# Magnetic catalysis of a Dirac mass in a film with two surface cones

**Problem.** A topological-insulator film has one two-component Dirac cone on its top surface and one on its bottom surface. The film is neutral and lies in a perpendicular field $B$. Show that a mass coupling the two cones forms for every positive contact coupling. Find the mass for subcritical, critical and Coulomb coupling, and evaluate it for a model Bi$_2$Se$_3$ film.

## Premises and conventions

The electron charge is $-e$ with $e>0$, $\mathbf B=B\hat z$ with $B>0$, $\boldsymbol\Pi=\mathbf p+e\mathbf A$ and $l=\sqrt{\hbar/eB}$. Pauli matrices $\sigma_i$ act on spin, and $\tau_z=\pm1$ labels top and bottom. The free Hamiltonian is

$$H_0=v\,\tau_z D,\qquad D=\sigma_x\Pi_y-\sigma_y\Pi_x .$$

It contains no tunnelling between the surfaces, no Zeeman term and no disorder. The temperature is zero. The contact interaction is

$$H_G=-\frac G2\int d^2r\,\left[(\psi^\dagger\tau_x\psi)^2+(\psi^\dagger\tau_y\psi)^2\right],\qquad G>0,$$

treated in mean field: the expectation value of each square is replaced by the square of a uniform expectation value. Rotations about $\tau_z$ leave $H_0$ and $H_G$ unchanged, so the order parameter may be turned along $\tau_x$. The mass term is then $\Delta\tau_x$ with $\Delta\ge0$, and the quasiparticle gap is $2\Delta$.

## Step 1. Landau levels with a mass

From $[\Pi_x,\Pi_y]=-i\hbar^2/l^2$, the operator $a=l(\Pi_x-i\Pi_y)/(\sqrt2\hbar)$ obeys $[a,a^\dagger]=1$, and

$$D=\frac{\sqrt2\hbar}{l}\begin{pmatrix}0&ia\\-ia^\dagger&0\end{pmatrix}.$$

The eigenvalues of $D$ are $0$, with a spin-down state annihilated by $a$, and $\pm\sqrt{2n}\,\hbar/l$ for $n\ge1$. Each occurs once per flux quantum, that is, with density $n_B=1/(2\pi l^2)$.

For an eigenvalue $\lambda$ of $D$, the matrix $v\lambda\tau_z+\Delta\tau_x$ has eigenvalues $\pm\sqrt{v^2\lambda^2+\Delta^2}$. With $\varepsilon=\hbar v/l$, the levels per flux quantum are

- $n=0$: one state at $+\Delta$ and one at $-\Delta$;
- $n\ge1$: two states at $+E_n$ and two at $-E_n$, where $E_n=\sqrt{\Delta^2+2n\varepsilon^2}$.

At neutrality all negative levels are filled.

## Step 2. Energy as a function of the mass

Let $\rho=\langle\psi^\dagger\tau_x\psi\rangle$. Completing the square gives

$$-\frac G2\rho^2=\min_\Delta\left[\Delta\rho+\frac{\Delta^2}{2G}\right].$$

Minimising over the electronic state at fixed $\Delta$ fills the negative levels of $H_0+\Delta\tau_x$. The energy density to be minimised is therefore $u(\Delta)=\Delta^2/(2G)+u_{\rm sea}(\Delta)$.

The sea is regulated by an energy cutoff $\Lambda$. Each filled level energy $-E$ is replaced by

$$\frac1{2\sqrt\pi}\int_{1/\Lambda^2}^\infty ds\,s^{-3/2}e^{-sE^2}.$$

For $\Lambda\to\infty$ its derivative with respect to $E$ is $-1$, as required. The level sum follows from the geometric series $1+2\sum_{n\ge1}e^{-2ns\varepsilon^2}=\coth(s\varepsilon^2)$:

$$u(\Delta)=\frac{\Delta^2}{2G}+\frac{1}{4\pi^{3/2}l^2}\int_{1/\Lambda^2}^\infty ds\,s^{-3/2}e^{-s\Delta^2}\coth(s\varepsilon^2).\tag{1}$$

## Step 3. The condensate at vanishing mass

Since $\rho=\partial u_{\rm sea}/\partial\Delta$, the substitution $s=r/\Delta^2$ gives

$$\rho=-\frac1{2\pi^{3/2}l^2}\int_{\Delta^2/\Lambda^2}^\infty dr\,r^{-1/2}e^{-r}\coth\frac{r\varepsilon^2}{\Delta^2}.$$

On the integration range the hyperbolic cotangent is bounded by $\coth(\varepsilon^2/\Lambda^2)$, and it tends to 1 at each fixed $r>0$ as $\Delta\to0^+$. Dominated convergence and $\int_0^\infty r^{-1/2}e^{-r}dr=\sqrt\pi$ yield

$$\boxed{\rho(0^+)=-\frac1{2\pi l^2}=-2\times\frac1{4\pi l^2}}$$

The condensate has magnitude $1/(4\pi l^2)$ per two-component cone. It comes from the filled half of the zero level.

## Step 4. A gap for every $G>0$

Differentiating (1),

$$\frac{u'(\Delta)}{\Delta}=\frac1G-\frac1{2\pi^{3/2}l^2}\int_{1/\Lambda^2}^\infty ds\,s^{-1/2}e^{-s\Delta^2}\coth(s\varepsilon^2).\tag{2}$$

The integral decreases strictly with $\Delta$. It diverges as $\Delta\to0$, because $\coth\to1$ at large $s$, and it vanishes as $\Delta\to\infty$. Hence the right side rises from $-\infty$ to $1/G$ and crosses zero once. This crossing is the global minimum of $u$, so $\Delta>0$ for every $G>0$.

At $B=0$ one has $\coth(s\varepsilon^2)/l^2\to1/(s\hbar^2v^2)$. The right side of (2) then starts at the finite value $1/G-1/G_c$, where

$$\frac1{G_c}=\frac1{2\pi^{3/2}\hbar^2v^2}\int_{1/\Lambda^2}^\infty ds\,s^{-3/2}=\frac{\Lambda}{\pi^{3/2}\hbar^2v^2}.\tag{3}$$

Without the field a mass requires $G>G_c$.

## Step 5. Subcritical and critical contact coupling

Define $x=\Delta/\varepsilon$ and $\alpha=2\pi\hbar v\,l\,(1/G-1/G_c)$. Set (2) to zero, subtract (3) and put $s=t/\varepsilon^2$:

$$\alpha=\frac1{\sqrt\pi}\int_{\varepsilon^2/\Lambda^2}^\infty\frac{dt}{\sqrt t}\left[e^{-tx^2}\coth t-\frac1t\right].$$

At small $t$ the bracket tends to $-x^2$, so the lower limit may be set to zero when $\Lambda\to\infty$ at fixed $\alpha$. Writing $\coth t=1+(\coth t-1)$, the first part integrates to $1/x$, and

$$\alpha=\frac1x-K(x),\tag{4}$$

$$K(x)=K(0)+\frac1{\sqrt\pi}\int_0^\infty\frac{dt}{\sqrt t}\left(1-e^{-tx^2}\right)(\coth t-1).$$

Here $\coth t-1=2/(e^{2t}-1)$. The Mellin representation of the zeta function for $0<\mathrm{Re}\,s<1$, $\Gamma(s)\zeta(s)=\int_0^\infty dw\,w^{s-1}[1/(e^w-1)-1/w]$, taken at $s=1/2$ with $w=2t$, gives $K(0)=-\sqrt2\,\zeta(1/2)=$ 2.065. Thus $K$ is positive and increases with $x$.

**Subcritical coupling, $G<G_c$.** Equation (4) reads $x=1/[\alpha+K(x)]$. As $B\to0$ at fixed $G$, $l$ and hence $\alpha$ grow without bound. Then $x<1/\alpha\to0$, $K(x)\to K(0)$ and $\alpha x\to1$. Therefore

$$\boxed{\Delta\simeq\frac{\varepsilon}{\alpha}=\frac{G}{2\pi l^2(1-G/G_c)}=\frac{eB}{2\pi\hbar}\,\frac{G}{1-G/G_c}}\tag{5}$$

**Critical coupling, $G=G_c$.** Now $\alpha=0$ and $1/x=K(x)$. The left side falls and the right side rises, so there is one root $x_c=$ 0.4460, and

$$\boxed{\Delta=x_c\,\frac{\hbar v}{l}\propto\sqrt B}\tag{6}$$

## Step 6. Coulomb coupling

Replace $H_G$ by the Coulomb interaction in a uniform dielectric of permittivity $\epsilon$, with the surfaces modelled as sheets a distance $d$ apart. Work in Hartree–Fock to first order in the interaction. The filled levels $n\ge1$ have $D<0$ in the top sheet and $D>0$ in the bottom sheet, with no coherence between the sheets. Since $\sigma_zD\sigma_z=-D$, the two sets are mapped onto each other by $\sigma_z$ and have the same spin-down density matrix. The zero-level orbitals are spin-down, so the filled levels shift both zero levels equally. The splitting comes from the half-filled zero level.

Let its density matrix in the sheet index be $P=(1+\mathbf n\cdot\boldsymbol\tau)/2$ with $|\mathbf n|=1$. The projector on the zero-level orbitals has squared modulus $n_B^2e^{-r^2/2l^2}$ at separation $r$. The exchange energy per flux quantum is therefore $-\frac12\sum_{ij}X_{ij}|P_{ij}|^2$, with $X_{ij}=X(0)$ within a sheet and $X(d)$ between sheets:

$$X(d)=\frac1{2\pi l^2}\int d^2r\,\frac{e^2\,e^{-r^2/2l^2}}{4\pi\epsilon\sqrt{r^2+d^2}}=E_C\,h(d/l),\qquad E_C=\frac{e^2}{4\pi\epsilon l}.$$

With $q=\sqrt{r^2+d^2}/l$ the integral becomes

$$h(\delta)=e^{\delta^2/2}\int_\delta^\infty dq\,e^{-q^2/2}=\sqrt{\frac\pi2}\,e^{\delta^2/2}\,\mathrm{erfc}\frac{\delta}{\sqrt2}.$$

**Direction of $\mathbf n$.** Inserting $P$, the exchange energy is $-\frac14\{X(0)+X(d)+[X(0)-X(d)]n_z^2\}$. A charge imbalance puts densities $\pm en_Bn_z/2$ on the sheets. Its capacitor energy per flux quantum is $e^2n_Bn_z^2d/(8\epsilon)=\frac14E_C\,\delta\,n_z^2$, with $\delta=d/l$. The coefficient of $n_z^2$ is thus $\frac14E_C[\delta-h(0)+h(\delta)]$. Since $h'=\delta h-1>-1$ for $\delta>0$, this coefficient is positive for $d>0$. The minimum has $n_z=0$, which is coherence between the sheets.

**Gap.** Choose $P=(1-\tau_x)/2$. Magnetic translation symmetry makes the exchange field the same for every zero-level orbital. It is $-X_{ij}P_{ij}$, or in matrix form $-\frac12X(0)+\frac12X(d)\tau_x$. Hence

$$\boxed{\Delta_C=\frac12E_C\,h(d/l)}\tag{7}$$

For $d/l\to0$ this becomes $\Delta_C=\frac12\sqrt{\pi/2}\,E_C\propto\sqrt B$.

## Step 7. Numerical illustration: a Bi$_2$Se$_3$ film

**Inputs.** Take $B=$ 10 T and a film 2 lattice constants $c$ thick. The compiled value $c=$ 28.636 Å (Xin Luo 2012) gives $d=$ 5.73 nm. The velocity is assumed to be $v=$ 5 × 10⁵ m/s. The cutoff $\Lambda$ is assumed to equal the compiled band gap, 0.3 eV (Sudong Park 2016). The subcritical coupling is assumed to be $G=$ 0.2 $G_c$. For the Coulomb case the uniform dielectric is assumed to have the compiled room-temperature static constant 113 (Rakita 2019).

**Scales.** These give $l=$ 8.11 nm, $\varepsilon=$ 40.6 meV, $G_c=$ 2.01 eV nm² and $\alpha=$ 33.4. For the Coulomb case $d/l=$ 0.706 and $E_C=$ 1.57 meV. The expansion parameter $e^2/(4\pi\epsilon\hbar v)$ is 0.0387.

| Interaction | Formula | $\Delta$ (meV) |
|---|---|---|
| Contact, subcritical | leading form (5) | 1.22 |
| Contact, subcritical | root of (4) | 1.14 |
| Contact, subcritical | minimum of (1) at finite $\Lambda$ | 1.14 |
| Contact, critical | (6) | 18.1 |
| Coulomb | (7) | 0.606 |

The corresponding quasiparticle gap for Coulomb coupling is $2\Delta_C=$ 1.21 meV. All these masses belong to the model with the assumed parameters.

The subcritical contact mass rises more steeply with field than the critical and Coulomb masses, as the plot of the root of (4), of (6) and of (7) against $B$ shows. The film thickness $d=$ 5.73 nm, the coupling ratio $G/G_c=$ 0.2 of the subcritical case, and $v$, $\Lambda$ and $\epsilon$ are held at the values above. The subcritical mass starts below the Coulomb mass and overtakes it as the field grows, while the critical mass, proportional to $\sqrt B$, stays the largest throughout.

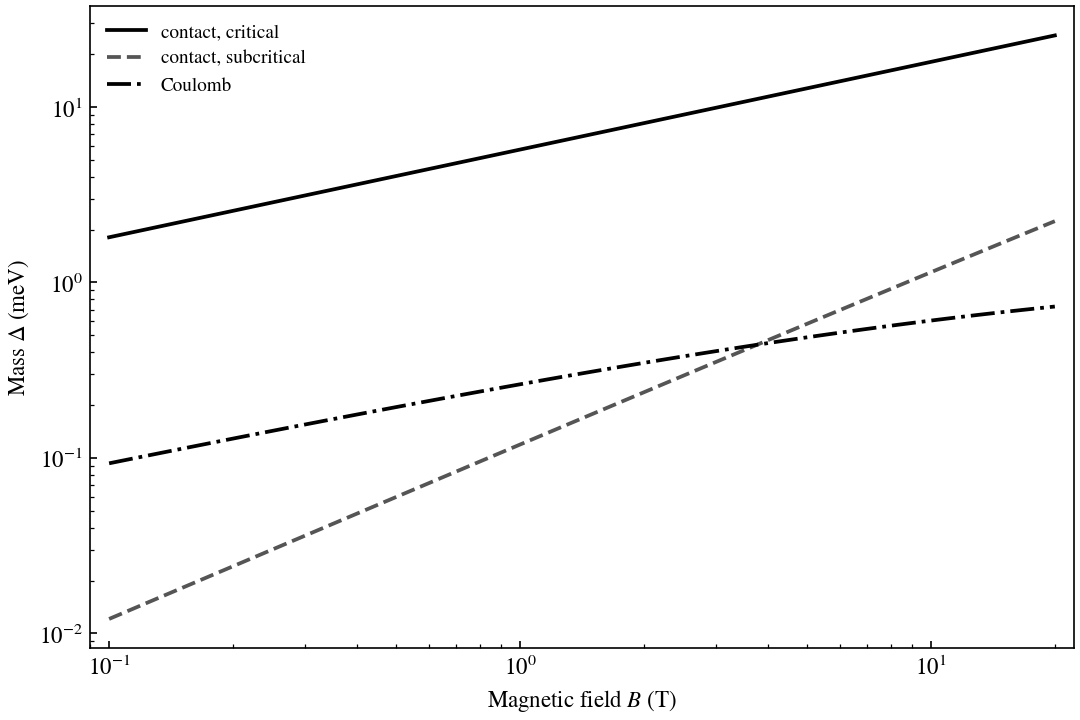

